\section*{Two-loop vacuum polarisation around a tin nucleus}

\subsection*{The vacuum as a dielectric}

A nucleus of charge $Ze$ polarises the electron--positron vacuum, and a bound electron feels the modified potential. For a static charge this can be written with a dielectric function that depends on the momentum transfer $Q=|\mathbf Q|$. In units $\hbar=c=1$, with electron mass $m$ and potential energy $V$,
\begin{equation}
V(Q)=-\frac{4\pi Z\alpha}{Q^2\,\epsilon(Q)},\qquad
\epsilon=1-\Pi_1-\Pi_2-\dots
\end{equation}
Here $\Pi_1$ is the one-loop polarisation function, of order $\alpha$, and $\Pi_2$ is the irreducible two-loop function, of order $\alpha^2$: one electron loop with one internal photon. Both are renormalised so that $\Pi_i(0)=0$, which makes $\alpha$ the coupling measured at large distance. The momentum is spacelike, $Q^2>0$. Expanding $1/\epsilon$ gives the second-order potential
\begin{equation}
V_2(Q)=-\frac{4\pi Z\alpha}{Q^2}\left[\Pi_2(Q)+\Pi_1(Q)^2\right].
\end{equation}
The term $\Pi_1^2$ is the iterated loop: polarisation charge polarises the vacuum again. The sum of both terms is the Källén--Sabry potential.

The premises for everything below are a point nucleus of infinite mass, a response linear in the nuclear charge, and Schrödinger $ns$ states at leading order in $Z\alpha$. The results to be derived are
\begin{equation}
\Pi_2=\left(\frac{\alpha}{\pi}\right)^2\frac{41}{162}\frac{Q^2}{m^2}+O(Q^4),
\end{equation}
\begin{equation}
\Delta E(ns)=-\frac{82}{81}\left(\frac{\alpha}{\pi}\right)^2\frac{(Z\alpha)^4mc^2}{n^3},
\end{equation}
\begin{equation}
V_2(r)\simeq-\frac{Z\alpha}{r}\left(\frac{\alpha}{\pi}\right)^2\frac49\ln^2(mr),\qquad mr\to0 .
\end{equation}

\subsection*{First derivation: spectral density and coordinate space}

\paragraph{Step 1: a sum of Yukawa potentials.}
A polarisation function with one subtraction at $Q=0$ obeys
\begin{equation}
\Pi(Q)=Q^2\int_{4m^2}^{\infty}\frac{dt\,\rho(t)}{t\,(t+Q^2)} .
\end{equation}
Inserting this in the potential cancels the factor $1/Q^2$. Since $4\pi/(Q^2+t)$ is the transform of $e^{-\sqrt t\,r}/r$,
\begin{equation}
V_2(r)=-\frac{Z\alpha}{r}\int_{4m^2}^\infty\frac{dt}{t}\,\rho(t)\,e^{-\sqrt t\,r}.
\end{equation}
Set $t=4m^2/(1-v^2)$ with $0<v<1$, so that $dt/t=2v\,dv/(1-v^2)$. The one-loop density is $\rho_1=(\alpha/\pi)\,v(3-v^2)/6$. The irreducible two-loop density, the input of this derivation, is $\rho_2=(\alpha/\pi)^2S(v)/3$. With $\Lambda=\ln\frac{1+v}{1-v}$ and $y=\frac{1-v}{1+v}$,
\begin{align}
S={}&(3-v^2)(1+v^2)D+\left[\tfrac{11}{16}(3-v^2)(1+v^2)+\tfrac{v^4}{4}\right]\Lambda\nonumber\\
&+\tfrac32v(3-v^2)\ln\tfrac{1-v^2}{4}-2v(3-v^2)\ln v+\tfrac38v(5-3v^2),\\
D={}&\mathrm{Li}_2(-y)+2\,\mathrm{Li}_2(y)+\tfrac32\Lambda\ln\tfrac{1+v}{2}-\Lambda\ln v .
\end{align}

\paragraph{Step 2: density of the iterated loop.}
On the cut $Q^2=-t$, $\Pi_1$ has a real part $R_1$ and an imaginary part of magnitude $\pi\rho_1$. Squaring gives the density $\rho_{\rm it}=2R_1\rho_1$. The real part is the principal value
\begin{equation}
R_1=-\frac{\alpha}{3\pi}\,\mathrm P\!\!\int_0^1\!dv'\,\frac{v'^2(3-v'^2)}{v'^2-v^2}.
\end{equation}
Polynomial division gives $3-v^2-v'^2+v^2(3-v^2)/(v'^2-v^2)$ for the integrand. With $\mathrm P\!\int_0^1dv'/(v'^2-v^2)=-\Lambda/(2v)$,
\begin{equation}
R_1=\frac{\alpha}{\pi}\left[-\frac89+\frac{v^2}{3}+\frac{v(3-v^2)}{6}\Lambda\right].
\end{equation}

\paragraph{Step 3: the volume integral.}
From $\int d^3r\,e^{-\mu r}/r=4\pi/\mu^2$,
\begin{equation}
\int d^3r\,V_2=-\frac{4\pi Z\alpha}{m^2}\,C,\qquad
C=m^2\!\int\frac{dt}{t^2}\rho=\frac12\int_0^1dv\,v\rho .
\end{equation}
The iterated loop drops out. Its contribution is proportional to
\begin{equation}
\int_0^1\!dv\,(3v^2-v^4)\left[-\tfrac89+\tfrac{v^2}{3}+\tfrac{v(3-v^2)}{6}\Lambda\right]
=-\tfrac{176}{315}+\tfrac{176}{315}=0 .
\end{equation}
The irreducible part gives $C=(\alpha/\pi)^2\frac16\int_0^1vS\,dv$.

For the part with $D$, integrate by parts. The derivative of $D$ contains no dilogarithm:
\begin{equation}
D'=\frac{2}{1-v^2}\left[\ln v-\tfrac32\ln\tfrac{1+v}{2}\right]+\Lambda\left[\frac{3}{2(1+v)}-\frac1v\right].
\end{equation}
Let $W=(9v^2+3v^4-v^6)/6$, whose derivative is $v(3-v^2)(1+v^2)$. Since $W(0)=0$ and $D(1)=0$, the boundary terms vanish and the integral is $-(T_1+T_2)$, where $T_1$ and $T_2$ are the integrals of $W$ times the two terms of $D'$. In $T_1$ use
\begin{equation}
\frac{W}{1-v^2}=\frac16\left[\frac{11}{1-v^2}-11-2v^2+v^4\right],
\end{equation}
together with $\int_0^1\frac{\ln v}{1-v^2}dv=-\frac{\pi^2}{8}$ and $\int_0^1\frac{\ln[(1+v)/2]}{1-v^2}dv=-\frac{\pi^2}{24}$. The polynomial terms are elementary, and
\begin{equation}
T_1=-\frac{11\pi^2}{48}+\frac{86}{15}\ln2-\frac{10649}{5400}.
\end{equation}
In $T_2$ polynomial division gives
\begin{equation}
T_2=\frac16\int_0^1\!dv\,\Lambda\left[-\tfrac{v^5}{2}+\tfrac{3v^4}{2}-3v^2+\tfrac{15v}{2}-\tfrac{33}{2}+\tfrac{33}{2(1+v)}\right].
\end{equation}
The moments $L_k=\int_0^1v^k\Lambda\,dv$ are $L_0=2\ln2$, $L_1=1$, $L_2=\frac23(\ln2+\frac12)$, $L_3=\frac23$, $L_4=\frac25(\ln2+\frac34)$ and $L_5=\frac{23}{45}$, and $\int_0^1\Lambda\,dv/(1+v)=\pi^2/12$. Hence
\begin{equation}
T_2=\frac{11\pi^2}{48}-\frac{86}{15}\ln2+\frac{241}{216},\qquad -(T_1+T_2)=\frac{578}{675}.
\end{equation}
The remaining terms of $S$ use the same moments and elementary logarithmic integrals. The $\Lambda$ term gives $124/45$. The two logarithmic terms give $-77/25$ and $44/75$, and the polynomial gives $2/5$. The sum is
\begin{equation}
\int_0^1vS\,dv=\frac{578}{675}+\frac{124}{45}-\frac{77}{25}+\frac{44}{75}+\frac25=\frac{41}{27},
\end{equation}
so $C=(\alpha/\pi)^2\,41/162$. Expanding the dispersion integral at small $Q$ shows that $C$ is the coefficient of $Q^2/m^2$ in $\Pi_2$.

\paragraph{Step 4: the energy.}
Put $\beta=Z\alpha m$. An $ns$ density has the form $\beta^3f_n(\beta r)$ with bounded $f_n$ and $f_n(0)=1/(\pi n^3)$. The potential $V_2$ is integrable and varies on the scale $1/m$. As $Z\alpha\to0$ the density can therefore be taken at $r=0$, and first-order perturbation theory gives
\begin{equation}
\Delta E=\frac{\beta^3}{\pi n^3}\int d^3r\,V_2
=-4C\,\frac{(Z\alpha)^4m}{n^3}.
\end{equation}
Inserting $C$ and restoring $c^2$ gives the stated shift.

\paragraph{Step 5: short distance.}
Small $r$ probes large $t$, that is $v\to1$. There $S\to\frac34$, $\rho_1\to\alpha/(3\pi)$ and $R_1\to(\alpha/3\pi)[\ln(t/m^2)-\frac53]$. The total density becomes
\begin{equation}
\rho\to\left(\frac\alpha\pi\right)^2\left[\frac29\ln\frac{t}{m^2}-\frac{13}{108}\right],
\end{equation}
with corrections that vanish like $m^2/t$ times logarithms, so they add a bounded amount to the integral over $dt/t$. Write $t=s^2/r^2$ and $\ell=-\ln(mr)$. The integral to evaluate is
\begin{equation}
\int_{2mr}^\infty\frac{2\,ds}{s}\,e^{-s}\left[\frac49(\ln s+\ell)-\frac{13}{108}\right].
\end{equation}
For small $a$, $\int_a^\infty e^{-s}ds/s=-\ln a-\gamma+O(a)$, and $\int_a^\infty e^{-s}\ln s\,ds/s=-\frac12\ln^2a+O(1)$. With $a=2mr$ the terms in $\ln2$ cancel at order $\ell$, leaving
\begin{equation}
V_2(r)=-\frac{Z\alpha}{r}\left(\frac\alpha\pi\right)^2\left[\frac49\ell^2-\left(\frac{8\gamma}{9}+\frac{13}{54}\right)\ell+O(1)\right].
\end{equation}
The $\ell^2$ term comes from $\rho_{\rm it}$. The irreducible density tends to a constant and yields a single logarithm, so the iterated loop dominates as $mr\to0$.

\subsection*{Second derivation: spacelike amplitude and momentum space}

\paragraph{Step 1: the amplitude.}
This route starts from the two-loop amplitude at real spacelike momentum, in closed form, and uses no spectral density. Define $w=Q^2/4m^2=\sinh^2(\theta/2)$ and $G=\theta/\sinh\theta$. Let $K(\theta)$ be fixed by $K(0)=K'(0)=0$ and
\begin{equation}
K''(\theta)=g(\theta)=\frac{\theta^2}{2\sinh^2(\theta/2)}-\frac{\theta^2}{\cosh^2(\theta/2)} .
\end{equation}
The input is $\Pi_2=(\alpha/\pi)^2P(w)$ with
\begin{align}
24w\,P={}&13-5w-6(1+w)(3-2w)G\nonumber\\
&+(1+w)(1+16w)G^2+(1-2w)H,\\
H={}&2(1+w)\frac{dK}{dw}-(1+2w)\frac{K}{w}.
\end{align}
The one-loop amplitude in the same variables is
\begin{equation}
\Pi_1=\frac\alpha\pi\left[-\frac59+\frac1{3w}-\frac{(1+w)(1-2w)}{3w}G\right].
\end{equation}

\paragraph{Step 2: expansion at small momentum.}
The Taylor series of $g$ starts $2-\frac76\theta^2+\frac{31}{120}\theta^4$. Two integrations give
\begin{equation}
K=\theta^2-\frac{7}{72}\theta^4+\frac{31}{3600}\theta^6+\dots
\end{equation}
From $\theta=2\,\mathrm{arsinh}\sqrt w$ follows $\theta^2=4w-\frac43w^2+\frac{32}{45}w^3+\dots$, so
\begin{align}
K&=4w-\tfrac{26}{9}w^2+\tfrac{1552}{675}w^3+\dots,\\
G&=1-\tfrac23w+\tfrac{8}{15}w^2+\dots
\end{align}
Each part of $24wP$ is now needed to order $w^2$:
\begin{align}
-6(1+w)(3-2w)G&=-18+6w+\tfrac{32}{5}w^2+\dots,\\
(1+w)(1+16w)G^2&=1+\tfrac{47}{3}w-\tfrac{232}{45}w^2+\dots,\\
(1-2w)H&=4-\tfrac{50}{3}w+\tfrac{3112}{135}w^2+\dots
\end{align}
Together with $13-5w$ the constant and linear terms cancel, as $\Pi_2(0)=0$ requires. The quadratic terms add to $\frac{656}{27}w^2$. Therefore
\begin{equation}
P=\frac{82}{81}w+O(w^2)=\frac{41}{162}\frac{Q^2}{m^2}+O(Q^4).
\end{equation}
The same series gives $\Pi_1=(\alpha/\pi)\frac{4}{15}w+O(w^2)$. Its square starts at $w^2$ and leaves the $Q^2$ coefficient unchanged.

\paragraph{Step 3: the energy in momentum space.}
Let $F_n(Q)$ be the Fourier transform of the $ns$ density. Then
\begin{equation}
\Delta E=\int\frac{d^3Q}{(2\pi)^3}F_n(Q)V_2(Q).
\end{equation}
$F_n$ depends on $Q/\beta$ and is integrable, and $V_2(Q)$ is bounded. As $Z\alpha\to0$ the important momenta are of order $\beta$, far below $m$, and $V_2$ may be replaced by its value at $Q=0$:
\begin{equation}
V_2(0)=-\frac{4\pi Z\alpha}{m^2}\left(\frac\alpha\pi\right)^2\frac{41}{162}.
\end{equation}
The integral of $F_n$ is the density at the origin. For 1s, $F_1=(1+Q^2/4\beta^2)^{-2}$, and with $x=Q/2\beta$
\begin{equation}
\int\frac{d^3Q}{(2\pi)^3}F_1=\frac{4\beta^3}{\pi^2}\int_0^\infty\frac{x^2dx}{(1+x^2)^2}=\frac{\beta^3}{\pi}.
\end{equation}
For general $n$ the value is $\beta^3/(\pi n^3)$. The product with $V_2(0)$ is again $-\frac{82}{81}(\alpha/\pi)^2(Z\alpha)^4m/n^3$.

\paragraph{Step 4: expansion at large momentum.}
Let $L=\ln(Q^2/m^2)$. For $w\to\infty$, $\theta\to L$ and $G\to L/(2w)$. The two parts of $g$ have equal integrals $2\pi^2/3$ over $0<\theta<\infty$, so $K'\to0$. Then $K\to-\int_0^\infty\theta g\,d\theta=6\zeta(3)$, and $H\to-12\zeta(3)$. It follows that
\begin{align}
\Pi_2&\to\left(\frac\alpha\pi\right)^2\left[\frac L4+\zeta(3)-\frac5{24}\right],\\
\Pi_1^2&\to\left(\frac\alpha\pi\right)^2\frac19\left(L-\frac53\right)^2 .
\end{align}
The double logarithm stands in $\Pi_1^2$ alone.

The contributions $\Pi_2$ and $\Pi_1^2$, in units of $(\alpha/\pi)^2$, are plotted against $Q/m$ from the full closed amplitudes. The irreducible part is the larger one at low momentum, but the iterated loop grows faster and overtakes it. The large-$Q$ forms put the crossing near $Q/m=$ 26.

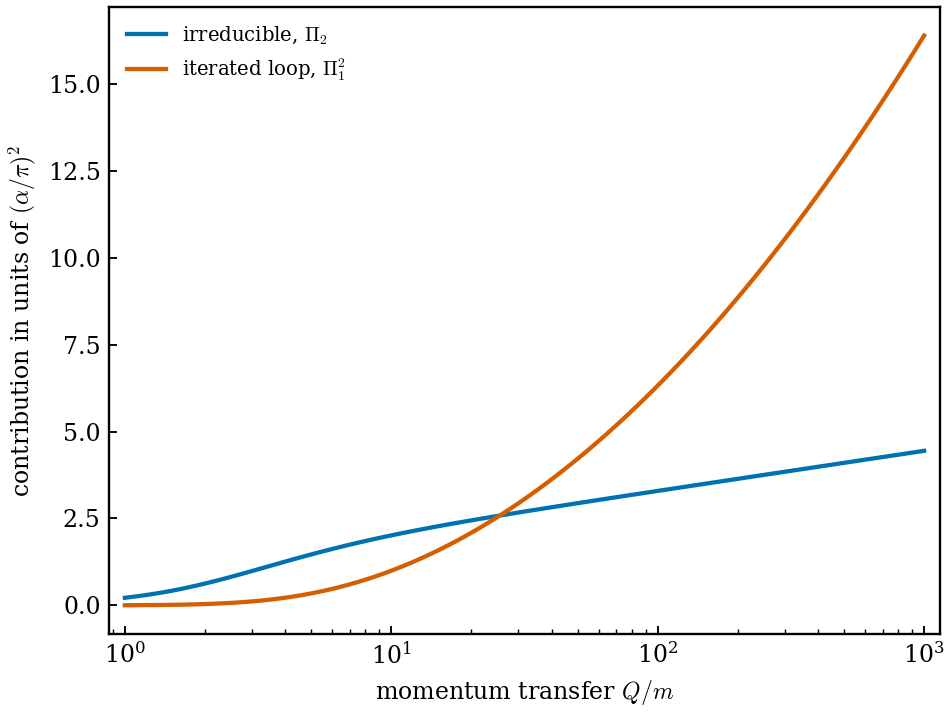

\paragraph{Step 5: back to coordinate space.}
Powers of $L$ are derivatives of $(Q^2/m^2)^\eta$ at $\eta=0$. The transform of $(4\pi/Q^2)(Q^2/m^2)^\eta$ is
\begin{equation}
\frac1r\,(mr)^{-2\eta}\,\frac{\Gamma(1+2\eta)}{\Gamma(1+\eta)\Gamma(1-\eta)} .
\end{equation}
With $\lambda=-\ln(mr)-\gamma$, one and two derivatives give the rules $L\to2\lambda$ and $L^2\to4\lambda^2+\pi^2/3$. What the large-$Q$ forms leave out of $V_2(Q)$ is integrable over $d^3Q$. Its transform is bounded and vanishes against $1/r$. Collecting terms,
\begin{align}
V_2(r)\to{}&-\frac{Z\alpha}{r}\left(\frac\alpha\pi\right)^2 B(mr),\\
B={}&\frac49\lambda^2-\frac{13}{54}\lambda+\zeta(3)+\frac{\pi^2}{27}+\frac{65}{648}.
\end{align}
The leading term is $\frac49\ln^2(mr)$. The term linear in $\ln(mr)$ agrees with the first derivation.

\subsection*{Numbers for the 1s level of Sn$^{49+}$}

For $Z=$ 50 the expansion parameter is $Z\alpha=$ 0.365. The contact formula with $n=1$ gives $\Delta E=$ −49.5 meV. The sign means stronger binding.

The Yukawa form shows what the contact limit drops. In the Schrödinger 1s density a component of mass $\mu$ contributes $4\beta^3/(\mu+2\beta)^2$ instead of $4\beta^3/\mu^2$. For the lightest component, $\mu=2m$, the ratio is $(1+Z\alpha)^{-2}=$ 0.537. The energy above is thus the leading term of the expansion in $Z\alpha$, not the complete two-loop shift of this level.

For the short-range limit take $mr=$ 0.001 and a point charge. The double logarithm alone gives 21.2 for the bracket, and the full asymptotic form $B$ gives 18.0. The ratio of the two tends to 1 as $mr\to0$, with a correction of order $1/\ln(mr)$.

\subsection*{What each route assumes}

Both routes assume the premises of the first section: a static point nucleus, linear response to its charge, on-shell renormalisation, and first-order perturbation theory with Schrödinger states at leading order in $Z\alpha$. Both describe the same two-loop graphs of quantum electrodynamics, and both take the evaluated graphs as input.

The first route assumes the spectral density $S(v)$ on the timelike cut. It also assumes analyticity in $Q^2$ and a dispersion relation with one subtraction. The contact coefficient is then a moment of the density, and the double logarithm comes from the growth of $\rho_{\rm it}$ with $t$.

The second route assumes the closed amplitude $P(w)$ at spacelike momentum. It needs neither the density nor a dispersion relation. The contact coefficient is then a Taylor coefficient, and the double logarithm comes from the square of the one-loop amplitude at large $Q$.